\section*{Time-step bias of the potential energy of MgO}

\textbf{Problem.} A velocity Verlet simulation of MgO runs at $T=2000$~K with step $h=4$~fs. Assume a classical harmonic solid with three modes per atom and the Debye frequency distribution $3\omega^2/\omega_D^3$ up to $\omega_D=k_B\Theta/\hbar$, where $\Theta=945$~K (compiled value, R{\aa}sander 2015). Assume that full-step states sample $e^{-\beta H_s}$, with $\beta=1/(k_BT)$ and $H_s$ the shadow Hamiltonian, whose flow reproduces the integrator order by order in $h$. For this model, find to order $h^2$:

(a) the bias of the mean potential energy per atom;

(b) the step that reduces it to 1~meV;

(c) the bias if $T$ is retuned until the kinetic temperature, from full-step or from half-step velocities, reads 2000~K.

\textbf{Solution.} Use mass-weighted coordinates $q$ and momenta $p$, so that $H=K+V(q)$ with $K=|p|^2/2$. A step consists of a half kick, a drift and a half kick. The symmetric Baker--Campbell--Hausdorff formula gives $H_s=H+h^2H_2+O(h^4)$, with
\begin{equation}
H_2=\frac{\{K,\{K,V\}\}}{12}-\frac{\{V,\{V,K\}\}}{24}
=\frac{p^{\mathsf T}V''p}{12}-\frac{|\nabla V|^2}{24},
\end{equation}
where braces denote Poisson brackets and $V''$ is the Hessian.

\emph{Predict: does the mean of $H_2$ set the bias of an observable $A$, or do its fluctuations?}

Let $\langle\cdot\rangle$ and cov refer to $e^{-\beta H}$, and $\langle\cdot\rangle_h$ to $e^{-\beta H_s}$. Expanding both weight and normalisation to order $h^2$ leaves a covariance:
\begin{equation}
\langle A\rangle_h=\frac{\langle A(1-\beta h^2H_2)\rangle}{\langle 1-\beta h^2H_2\rangle}
=\langle A\rangle-\beta h^2\operatorname{cov}(A,H_2).
\end{equation}

\emph{Predict: which potential do the positions see?}

Since $\langle p_ip_j\rangle=k_BT\delta_{ij}$, integrating out the momenta leaves $V+h^2U$, with
\begin{equation}
U=\frac{k_BT}{12}\nabla^2V-\frac{|\nabla V|^2}{24}.
\end{equation}
For smooth, confining $V$ with vanishing boundary terms, integration by parts gives $\langle f|\nabla V|^2\rangle=k_BT\langle\nabla f\cdot\nabla V+f\nabla^2V\rangle$. Taking $f=V$ and $f=1$ yields
\begin{equation}
\operatorname{cov}(V,|\nabla V|^2)=(k_BT)^2\langle\nabla^2V\rangle+k_BT\operatorname{cov}(V,\nabla^2V).
\end{equation}
The bias $-\beta h^2\operatorname{cov}(V,U)$ is therefore
\begin{equation}
\langle V\rangle_h-\langle V\rangle=\frac{h^2}{24}\left[k_BT\langle\nabla^2V\rangle-\operatorname{cov}(V,\nabla^2V)\right].
\end{equation}

\emph{Predict its sign for the harmonic solid.}

(a) Here $\nabla^2V=\sum_j\omega_j^2$ is constant, so the covariance vanishes and the bias is positive. The Debye mean of $\omega^2$ is $3\omega_D^2/5$, and the unbiased energy per atom is $v_0=3k_BT/2=258.5$~meV. With $\omega_D=123.7$~ps$^{-1}$, so that $h\omega_D=0.495$, the bias per atom is
\begin{equation}
\delta v=v_0\frac{(h\omega_D)^2}{20}
=258.5\ \mathrm{meV}\times 0.0122
=3.17\ \mathrm{meV}.
\end{equation}

(b) Because $\delta v\propto h^2$, the required step is
\begin{equation}
h_*=h\left(1\ \mathrm{meV}/\delta v\right)^{1/2}=2.25\ \mathrm{fs}.
\end{equation}

(c) For one mode,
\begin{equation}
H_s=\left(1+\frac{h^2\omega^2}{6}\right)\frac{p^2}{2}
+\left(1-\frac{h^2\omega^2}{12}\right)\frac{\omega^2q^2}{2}.
\end{equation}
Define $k_BT_{\rm kin}=\langle p^2\rangle_h$ and $k_BT_{\rm conf}=\omega^2\langle q^2\rangle_h=2\langle V\rangle_h$. Equipartition gives
\begin{equation}
T_{\rm kin}=T\left(1-\frac{h^2\omega^2}{6}\right),\qquad
T_{\rm conf}=T\left(1+\frac{h^2\omega^2}{12}\right),
\end{equation}
so $T_{\rm kin}/T_{\rm conf}=1-h^2\omega^2/4$.

\emph{Predict this ratio for the half-step momentum $p_{1/2}=p-h\omega^2q/2$.}

Since $\langle qp\rangle_h=0$,
\begin{equation}
\langle p_{1/2}^2\rangle_h=k_BT_{\rm kin}+\frac{h^2\omega^2}{4}k_BT_{\rm conf}=k_BT_{\rm conf},
\end{equation}
and the ratio is 1.

Averaged over the spectrum, the full-step kinetic temperature is $T[1-(h\omega_D)^2/10]=1951$~K. Raising $T$ to compensate adds $v_0(h\omega_D)^2/10$ per atom, which triples the model's bias to 9.50~meV. Retuning with half-step velocities instead sets the mean $T_{\rm conf}$ to 2000~K, so the potential-energy bias vanishes at order $h^2$.

The plot below shows the order-$h^2$ bias per atom against the step for $\Theta=945$~K, with either $T$ itself or the full-step or half-step kinetic temperature held at 2000~K. Without retuning, the bias reaches the 1~meV target at $h_*=2.25$~fs. Retuning with full-step velocities gives a parabola three times as high, which reaches the target already at 1.30~fs, whereas retuning with half-step velocities leaves no bias at this order.

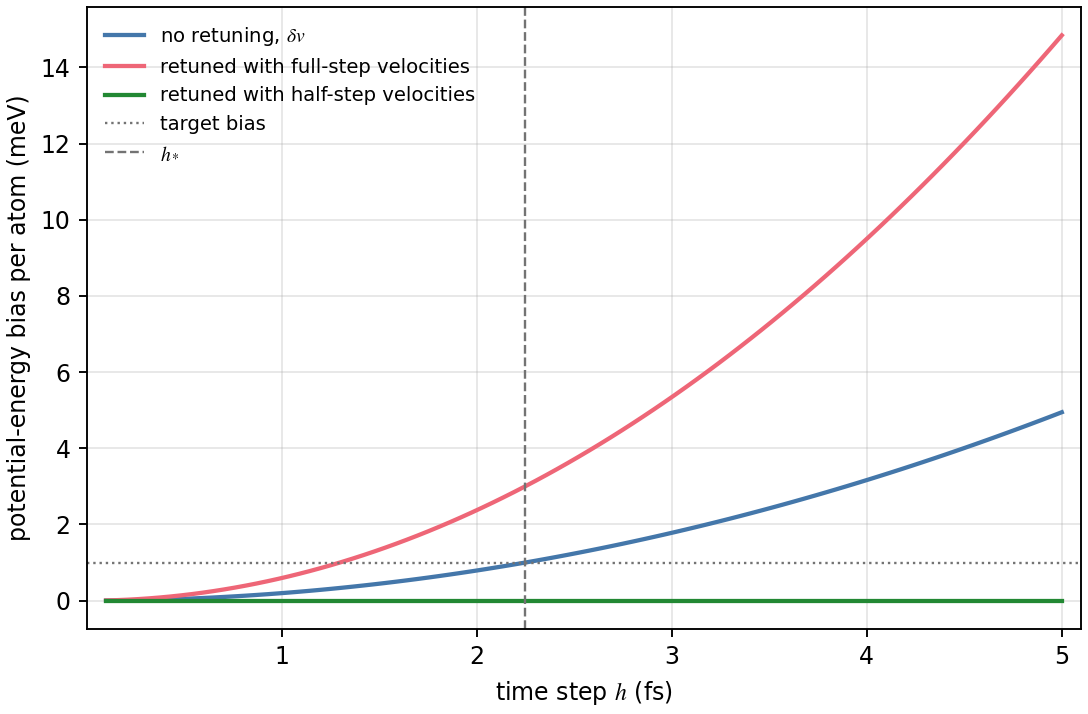

